# Additivity of mean exchange times: a two-function slab model

## Statement

A slab of thickness $2l$ starts with a uniform lithium concentration $C_0$. The diffusivity $D$ is constant, no lithium is trapped or generated, and the surroundings keep the equilibrium concentration in the slab at zero. Each face loses lithium at the flux $kC$, where $C$ is the concentration just inside the face and $k$ is a constant exchange velocity.

Let $u(t)$ be the fraction of the lithium still in the slab. Then, for every Biot number $B=kl/D>0$,

$$\tau=\int_0^\infty u\,dt=\frac{l}{k}+\frac{l^2}{3D}.$$

Since $-du/dt$ is the distribution of exit times, integration by parts shows that $\tau$ is the mean exit time.

The Galerkin model with the two functions $1$ and $P_2(y)=(3y^2-1)/2$, where $y=x/l$ is measured from the midplane, gives the same $\tau$ for every $B$. No model with one function independent of $B$ does so.

## The model and its solution

Use the scaled time $\theta=Dt/l^2$ and the scaled concentration $c=C/C_0$. By symmetry the half slab $0\le y\le1$ suffices, with no flux at $y=0$. Multiplying the diffusion equation by a test function $v(y)$ and integrating by parts gives

$$\int_0^1 v\,\frac{\partial c}{\partial\theta}\,dy=-\int_0^1 v'\,\frac{\partial c}{\partial y}\,dy-B\,v(1)\,c(1,\theta).$$

Insert $c=a_0(\theta)+a_2(\theta)P_2(y)$ and take $v=1$ and $v=P_2$ in turn. The integrals needed are

$$\int_0^1P_2\,dy=0,\qquad \int_0^1P_2^2\,dy=\tfrac15,\qquad \int_0^1(P_2')^2\,dy=3,$$

and $P_2(1)=1$. Hence

$$\dot a_0=-B(a_0+a_2),\qquad \tfrac15\dot a_2=-B(a_0+a_2)-3a_2,$$

with $a_0(0)=1$ and $a_2(0)=0$. The mean of $c$ over the slab is $a_0$, so $u=a_0$.

The decay rates in units of $D/l^2$ are

$$\lambda_\pm=\frac{6B+15\pm\sqrt{(6B+15)^2-60B}}{2}.$$

The initial values $u=1$ and $\dot u=-B$ then fix

$$u(\theta)=\frac{(\lambda_+-B)e^{-\lambda_-\theta}+(B-\lambda_-)e^{-\lambda_+\theta}}{\lambda_+-\lambda_-}.$$

Both rates are positive, because their sum is $6B+15$ and their product is $15B$. Integrating,

$$\int_0^\infty u\,d\theta=\frac{\lambda_++\lambda_--B}{\lambda_+\lambda_-}=\frac{5B+15}{15B}=\frac1B+\frac13.$$

Multiplication by $l^2/D$ gives $\tau=l/k+l^2/(3D)$.

## Proof of the general statement

In the full diffusion problem define $W(x)=\int_0^\infty (C/C_0)\,dt$. The concentration decays to zero, so integrating the diffusion equation over time gives

$$D\,W''=-1,\qquad W'(0)=0,\qquad -D\,W'(l)=k\,W(l).$$

The solution is

$$W(x)=\frac{l}{k}+\frac{l^2-x^2}{2D},$$

and its average over $0\le x\le l$ is $l/k+l^2/(3D)$.

In scaled form,

$$\frac{D}{l^2}W=\left(\frac1B+\frac13\right)-\frac13P_2(y).$$

This profile lies in the span of the two functions, as does the uniform initial state. The time-integrated Galerkin equations therefore have this profile as their solution, which is why the model reproduces $\tau$.

**One function is not enough.** For a fixed function $f(y)$, with the initial state projected onto it, the scaled mean time is

$$\frac{p}{q+Br},\qquad p=\Big(\int_0^1 f\,dy\Big)^2,\quad q=\int_0^1 (f')^2dy,\quad r=f(1)^2.$$

Equality with $(3+B)/(3B)$ for all $B>0$ requires $3Bp=(3+B)(q+Br)$. The constant and quadratic terms give $q=r=0$, so $f$ vanishes identically and defines no model.

## Numbers for lithium removal

Take a germanium slab of thickness 1 mm, so that $l$ = 0.500 mm. The model assumes $D$ = 10⁻⁶ cm²/s and $k$ = 4 × 10⁻⁵ cm/s for lithium; the times below belong to this model. The Biot number is 2.

The surface term is $l/k$ = 1250 s and the bulk term is $l^2/(3D)$ = 833.3 s. Their sum is 2083 s.

Does surface exchange or bulk diffusion set the mean exit time? The plot shows $\tau$ and its two terms against the slab thickness $2l$, with $D$ = 10⁻⁶ cm²/s and $k$ = 4 × 10⁻⁵ cm/s held fixed. The surface term is the larger one in thin slabs and the bulk term in thick ones; the two are equal at $B=3$, which here means a thickness of 1.50 mm.

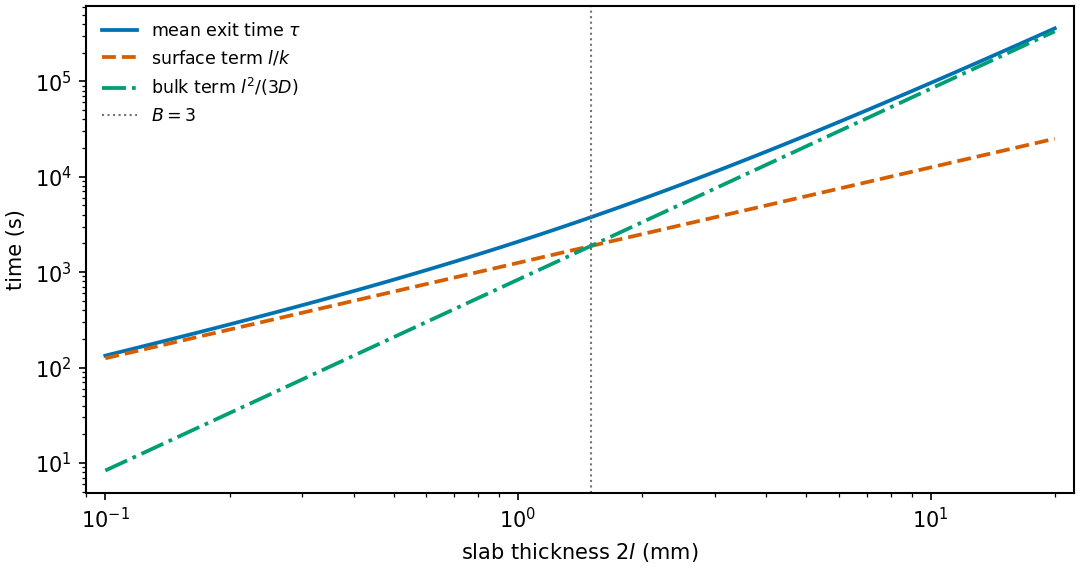

For comparison, the full diffusion problem has the solution

$$u=\sum_{n=1}^{\infty}\frac{2B^2}{\beta_n^2(\beta_n^2+B^2+B)}\,e^{-\beta_n^2\theta},\qquad \beta_n\tan\beta_n=B,$$

where $\beta_n$ are the positive roots. Its first six terms give the last column.

| Quantity | Two functions | Full diffusion |
|---|---:|---:|
| Mean exit time (s) | 2083 | 2083 |
| Slowest decay rate (1/s) | 4.644 × 10⁻⁴ | 4.639 × 10⁻⁴ |
| Fraction left after 60 s | 0.9577 | 0.9612 |

The mean times agree, while the slowest rate is larger in the two-function model and the fraction left after 60 s is smaller. The model thus reproduces the area under $u(t)$ without reproducing the curve itself.